# Valley splitting of a donor electron at a sharp and at a graded barrier

## Setting and conventions

**The system.** A model semiconductor fills $z>0$. Its conduction band has two minima, at the wave vectors $+k_0$ and $-k_0$ along $z$, each with the mass $m$ for motion along $z$. A barrier of height $U$ fills $z<0$, with the same $m$ and the same permittivity, so there is no image charge. A phosphorus donor, treated as one fixed positive charge, sits at $z=d$. A field of magnitude $F_z$ has pulled its electron to the barrier, and $e>0$ is the elementary charge.

**The envelope.** The envelope is a product $\chi(x,y)F(z)$ of normalised real factors, and $\rho=F^2$. The barrier profile is $V(z)$, with $V\to U$ deep in the barrier and $V\to0$ in the semiconductor. The potential energy along $z$ is

$$V(z)+f\,z\,\theta(z),$$

where $\theta$ is the unit step and $f>0$ is the net force towards the barrier. The barrier itself carries no field.

**The result.** The valley splitting is

$$E_v=2\left|C_0\int\rho(z)\,V(z)\,e^{-2ik_0z}\,dz\right| ,\tag{1}$$

with a number $C_0$ fixed by the Bloch functions. For a sharp step and $\rho$ varying slowly on the scale $1/k_0$ this becomes $E_v\simeq|C_0|f/k_0$, in which $U$ is absent. For the profile $V=U/(1+e^{z/\tau})$ it is multiplied by

$$S(\tau)=\frac{2\pi k_0\tau}{\sinh(2\pi k_0\tau)} .\tag{2}$$

The length $\tau$ is defined by this form of the profile.

## Comment on the force: the donor pulls back

Without the donor, $f=eF_z$. The donor attracts the electron towards $+z$, away from the barrier. Its potential energy is $-e^2/\left(4\pi\epsilon\sqrt{r^2+(d-z)^2}\right)$, with $r$ the lateral distance and $\epsilon$ the permittivity. The slope at $z=0$ is negative, so

$$f=eF_z-\frac{e^2}{4\pi\epsilon}\left\langle\frac{d}{(d^2+r^2)^{3/2}}\right\rangle .$$

The average runs over $|\chi|^2$. For $|\chi|^2=e^{-r^2/b^2}/(\pi b^2)$, the substitution $s=r^2$ and one partial integration give

$$\left\langle\frac{d}{(d^2+r^2)^{3/2}}\right\rangle=\frac{2}{b^2}\left[1-\sqrt\pi\,\frac db\,e^{d^2/b^2}\,\mathrm{erfc}\frac db\right].$$

The model keeps this linear part of the donor potential and drops its curvature along $z$. The constant part shifts both valleys alike.

## Comment on the coupling: why the kinetic energy does not cancel it

Build the two valley states from Bloch functions $\psi_k$ of the crystal,

$$|\pm\rangle=\sum_q\tilde F(q)\,\psi_{\pm k_0+q},$$

where $\tilde F$ is the Fourier transform of $F$, and the lateral factor is understood. Let the wave vectors used for the two valleys be disjoint. Bloch functions of different wave vector are orthogonal, and the crystal Hamiltonian is diagonal in them. Hence $\langle+|-\rangle=0$, and the kinetic energy has no element between the valleys. The coupling comes from the added potential alone.

Replace the periodic parts $u_{\pm k_0+q}$ by their values $u_\pm$ at the minima, with $|u_\pm|^2$ averaging to 1 over a cell. The product $u_+^*u_-$ is periodic, so it is a sum of terms $C_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ over reciprocal lattice vectors. The $2k_0$ theory keeps $\mathbf G=0$, whose coefficient $C_0$ is the cell average of $u_+^*u_-$. By the Cauchy–Schwarz inequality $|C_0|\le1$. Keeping the barrier profile as the source of coupling,

$$\Delta\equiv\langle+|V|-\rangle=C_0\int\rho\,V\,e^{-2ik_0z}\,dz .\tag{3}$$

If the two envelopes $F_\pm$ may differ, the same matrix elements give coupled equations. The first is

$$-\frac{\hbar^2}{2m}F_+''+(V+fz\theta-E)F_++C_0Ve^{-2ik_0z}F_-=0 .\tag{4}$$

The second has $F_+$ and $F_-$ exchanged and the coefficient of the coupling conjugated. Both routes start here and then part.

## Route A: energy perturbation and balance of forces

**A1. The splitting.** Let both valleys have the same envelope $F$ and energy $E$ before coupling. In the basis $|+\rangle,|-\rangle$ the Hamiltonian is

$$\begin{pmatrix}E&\Delta\\ \Delta^*&E\end{pmatrix},$$

with eigenvalues $E\pm|\Delta|$. Their difference $2|\Delta|$ is equation (1).

**A2. The density at a sharp step.** Multiply the uncoupled envelope equation by $2F'$. With $W=V+fz\theta$ it reads

$$-\frac{\hbar^2}{2m}\left(F'^2\right)'+(W-E)\rho'=0 .$$

Integrate over all $z$. For a bound state the boundary terms vanish, and a partial integration leaves $\int\rho\,W'\,dz=0$: the mean force is zero. For $V=U\theta(-z)$ this says

$$U\rho(0)=f\int_0^\infty\rho\,dz .$$

The right side is $f$ times the probability of being outside the barrier. Inside it, $\rho=\rho(0)e^{2\kappa z}$ with $\kappa=\sqrt{2m(U-E)}/\hbar$, so the probability inside is $\rho(0)/(2\kappa)$. Therefore

$$U\rho(0)=\frac{f}{1+f/(2\kappa U)} .\tag{5}$$

The short form $U\rho(0)=f$ holds when $f/(2\kappa)\ll U$.

**A3. The sharp step.** The integral in (3) runs over the barrier:

$$\Delta=C_0U\rho(0)\int_{-\infty}^0e^{2(\kappa-ik_0)z}dz=\frac{C_0U\rho(0)}{2(\kappa-ik_0)} .$$

With (5),

$$E_v=\frac{|C_0|f}{\sqrt{k_0^2+\kappa^2}}\;\frac1{1+f/(2\kappa U)} .\tag{6}$$

For $\kappa\ll k_0$ and $f/(2\kappa)\ll U$ this is $|C_0|f/k_0$. A higher step lowers the density at the interface in proportion to $1/U$, and the product $U\rho(0)$ stays. The first condition bounds $U$ from above, since it means $U-E\ll\hbar^2k_0^2/(2m)$. The second bounds it from below.

**A4. The graded step.** Integrate (3) by parts. The product $\rho V$ vanishes at both ends, so

$$\int\rho Ve^{-2ik_0z}dz=\frac1{2ik_0}\int(\rho V'+\rho'V)e^{-2ik_0z}dz .$$

Take $\rho$ as constant across the grading. The term with $\rho'$ can be integrated by parts again. It gains a factor of order $\rho'/(2k_0\rho)=\kappa/k_0$ and is dropped for $\kappa\ll k_0$. What remains is

$$\frac{\rho(0)}{2ik_0}\int V'e^{-2ik_0z}dz .$$

Substitute $w=V/U=1/(1+e^{z/\tau})$, for which $e^{-2ik_0z}=[w/(1-w)]^{ip}$ with $p=2k_0\tau$. As $z$ runs upwards, $w$ runs from 1 to 0, so

$$\int V'e^{-2ik_0z}dz=-U\int_0^1w^{ip}(1-w)^{-ip}dw=-U\,\Gamma(1+ip)\Gamma(1-ip)=-U\frac{\pi p}{\sinh\pi p}.$$

The last fraction is $S(\tau)$. The balance of forces, with $\rho$ constant across the grading and little probability inside the barrier, again gives $U\rho(0)=f$. Hence

$$E_v=\frac{|C_0|f}{k_0}\,\frac{2\pi k_0\tau}{\sinh(2\pi k_0\tau)} .\tag{7}$$

## Route B: the barrier as a boundary condition

This route uses neither a normalised density nor a balance of forces. It asks which boundary condition the barrier imposes on the electron outside, and how the quantised energy responds.

**B1. The boundary matrix.** Collect $F_+$ and $F_-$ in a column $\Phi$ and define the $2\times2$ matrix $Y(z)$ by $\Phi'=Y\Phi$. For $z<0$ at a sharp step, equation (4) and its partner become

$$Y'+Y^2=\kappa^2+\frac{2mU}{\hbar^2}\begin{pmatrix}0&C_0e^{-2ik_0z}\\C_0^*e^{2ik_0z}&0\end{pmatrix}.$$

Without coupling, the solution that decays into the barrier has $Y=\kappa$ times the unit matrix. This commutes with any correction, so to first order the upper right element $\eta$ of $\delta Y$ obeys

$$\eta'+2\kappa\eta=\frac{2mU}{\hbar^2}C_0e^{-2ik_0z}.$$

The solution that stays bounded as $z\to-\infty$ is

$$\eta(z)=\frac{2mU}{\hbar^2}\,g\,e^{-2ik_0z},\qquad g=\frac{C_0}{2(\kappa-ik_0)} .$$

The lower left element is its conjugate. At $z=0$ the eigenvalues of $\delta Y$ are $\pm\delta y$ with $\delta y=2mU|g|/\hbar^2$. Outside the sharp barrier the valleys are uncoupled, so the two eigenvectors of $\delta Y(0)$ remain separate there. Each sees an ordinary boundary condition $F'/F=\kappa\pm\delta y$.

**B2. A picture: two displaced walls.** Continue the outside envelope into the barrier as a straight line of slope $\kappa F(0)$. It vanishes at $z=-1/\kappa$. Raising $\kappa$ by $\delta y$ moves this zero to the right by $\delta y/\kappa^2=|g|U/(U-E)$, which is $|g|$ for $E\ll U$. The barrier height has cancelled, because $\kappa^2$ grows with $U$ as the coupling does. A hard wall displaced by $|g|$ against a force $f$ raises the energy by $f|g|$. The two combinations have walls displaced in opposite directions, which suggests $E_v=2f|g|$. The next step replaces the picture by a calculation.

**B3. The quantised energy.** Let $\ell=(\hbar^2/2mf)^{1/3}$, $E=f\ell\varepsilon$ and $v=U/(f\ell)$. Outside, the decaying solution is the Airy function $\mathrm{Ai}(z/\ell-\varepsilon)$. Define

$$A(\varepsilon)=\frac{\mathrm{Ai}'(-\varepsilon)}{\mathrm{Ai}(-\varepsilon)} .$$

The matching condition is $A(\varepsilon)=\kappa\ell\pm\ell\delta y$, with $\kappa\ell=\sqrt{v-\varepsilon}$. From $\mathrm{Ai}''(x)=x\,\mathrm{Ai}(x)$ follows

$$\frac{dA}{d\varepsilon}=\varepsilon+A^2 .$$

At the uncoupled level $A^2=v-\varepsilon$, so this derivative equals $v$. The derivative of $\kappa\ell$ is $-1/(2\kappa\ell)$. To first order, then,

$$\delta\varepsilon=\pm\frac{\ell\,\delta y}{v+1/(2\kappa\ell)} .$$

Because $2m/\hbar^2=1/(f\ell^3)$, one has $\ell\,\delta y=v|g|/\ell$. The energy shift is

$$\delta E=f\ell\,\delta\varepsilon=\pm\frac{f|g|}{1+f/(2\kappa U)} ,$$

and $E_v=2|\delta E|$ is equation (6). Comparison with (5) shows that $\delta E=\pm U\rho(0)|g|$. This is $\pm|\Delta|$, so equation (1) for the step is recovered as well.

**B4. The graded step.** Let the grading be narrow enough that the uncoupled envelope may be written as $F(0)e^{\kappa z}$ across it. Then $\eta'+2\kappa\eta=(2m/\hbar^2)C_0V(z)e^{-2ik_0z}$, and $e^{2\kappa z}\eta$ tends to a constant beyond the grading. That constant takes the place of $\eta(0)$:

$$\eta(0)\to\frac{2mC_0U}{\hbar^2}I,\qquad I=\int_{-\infty}^{\infty}\frac{e^{sz}}{1+e^{z/\tau}}dz,\qquad s=2(\kappa-ik_0).$$

The integral converges for $0<2\kappa\tau<1$. Close the contour with the line shifted up by $2\pi i\tau$, on which the integrand is multiplied by $e^{2\pi is\tau}$. One pole lies between, at $z=i\pi\tau$, with residue $-\tau e^{i\pi s\tau}$. Hence

$$I\left(1-e^{2\pi is\tau}\right)=-2\pi i\tau e^{i\pi s\tau},\qquad I=\frac{\pi\tau}{\sin(\pi s\tau)} .$$

The sharp step has $I=1/s$. Grading therefore multiplies the splitting (6) by

$$S_\kappa=\left|\frac{\pi s\tau}{\sin\pi s\tau}\right|=\frac{2\pi\tau\sqrt{k_0^2+\kappa^2}}{\sqrt{\sin^2(2\pi\kappa\tau)+\sinh^2(2\pi k_0\tau)}} .\tag{8}$$

Since $|\sin x|\le x$ and $\sinh x\ge x$ for $x\ge0$, the ratio of the sine term to the sinh term is at most $\kappa^2/k_0^2$, whatever the value of $\tau$. For $\kappa\ll k_0$ the factor becomes $S(\tau)$, and (7) follows.

## Comment with numbers

The assumed parameters of the model semiconductor are $m=$ 0.9 electron masses, $k_0=$ 10 nm$^{-1}$, $|C_0|=$ 0.3 and a relative permittivity of 12. The barrier height is assumed to be $U=$ 150 meV and the lateral radius $b=$ 8 nm. The donor lies at $d=$ 20 nm, and the field is 0.01 V/nm.

The field pulls with 10.0 meV/nm. The donor pulls back with 0.247 meV/nm, which leaves $f=$ 9.75 meV/nm. The lowest root of the matching condition gives $E=$ 31.8 meV and $\kappa=$ 1.67 nm$^{-1}$. The two small parameters are $\kappa/k_0=$ 0.167 and $f/(2\kappa U)=$ 0.0195.

For the sharp step the short form $|C_0|f/k_0$ gives 0.293 meV, and equation (6) gives 0.283 meV. Doubling $U$ at the same $f$ multiplies the result of (6) by 0.9961.

$U$, the barrier height, is varied in the figure for a sharp step, with $f=$ 9.75 meV/nm, $k_0=$ 10 nm$^{-1}$, $|C_0|=$ 0.3 and $m=$ 0.9 electron masses held fixed. The splitting from (6) has a broad maximum just below the short form, which does not depend on $U$. It falls away on both sides: at low $U$ because $f/(2\kappa U)$ is no longer small, and at high $U$ because $\kappa$ becomes comparable with $k_0$.

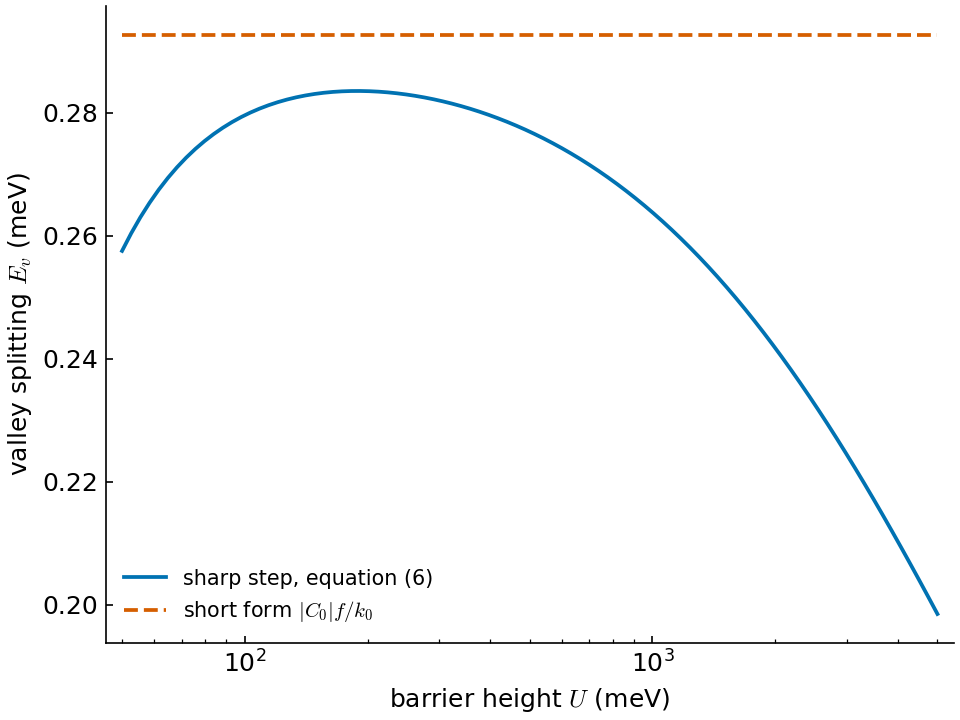

| $\tau$ (nm) | $S(\tau)$ | $E_v$ from (7) (meV) | $E_v$ from (6) and (8) (meV) |
|---|---|---|---|
| 0.02 | 0.778 | 0.228 | 0.222 |
| 0.05 | 0.272 | 0.0796 | 0.0780 |
| 0.1 | 0.0235 | 0.00687 | 0.00674 |

## What each route assumes

**Both routes.**

- There are two valleys with one constant mass, an interface that depends on $z$ alone, and a separable envelope.
- The periodic parts are taken at the minima, and wave vectors of the two valleys do not overlap.
- The linear potential and the donor core cause no intervalley coupling.
- Terms with $\mathbf G\ne0$ are dropped. A term with $\mathbf G=G\hat z$ would enter (3) with $2k_0-G$ in place of $2k_0$. As $x/\sinh x$ falls with $x>0$, a term with $|2k_0-G|<2k_0$ loses less to grading than the one kept. Dropping such a term is thus a stronger premise for a graded barrier than for a sharp one.

**Route A.**

- The coupling is weak enough for first-order perturbation of two degenerate levels with a common envelope.
- The state is bound, so that the mean force vanishes.
- For the graded step, $\rho$ is constant across the grading, $\kappa\ll k_0$, and the probability inside the barrier is small.

**Route B.**

- The boundary matrix and the energy are taken to first order in $C_0$. The envelopes of the two valleys need not be equal at the start.
- The force outside is uniform, so that the Airy function applies.
- For the graded step, the uncoupled envelope is exponential across the grading with $2\kappa\tau<1$, and its energy response is that of the sharp step. The limit $\kappa\ll k_0$ enters at the end.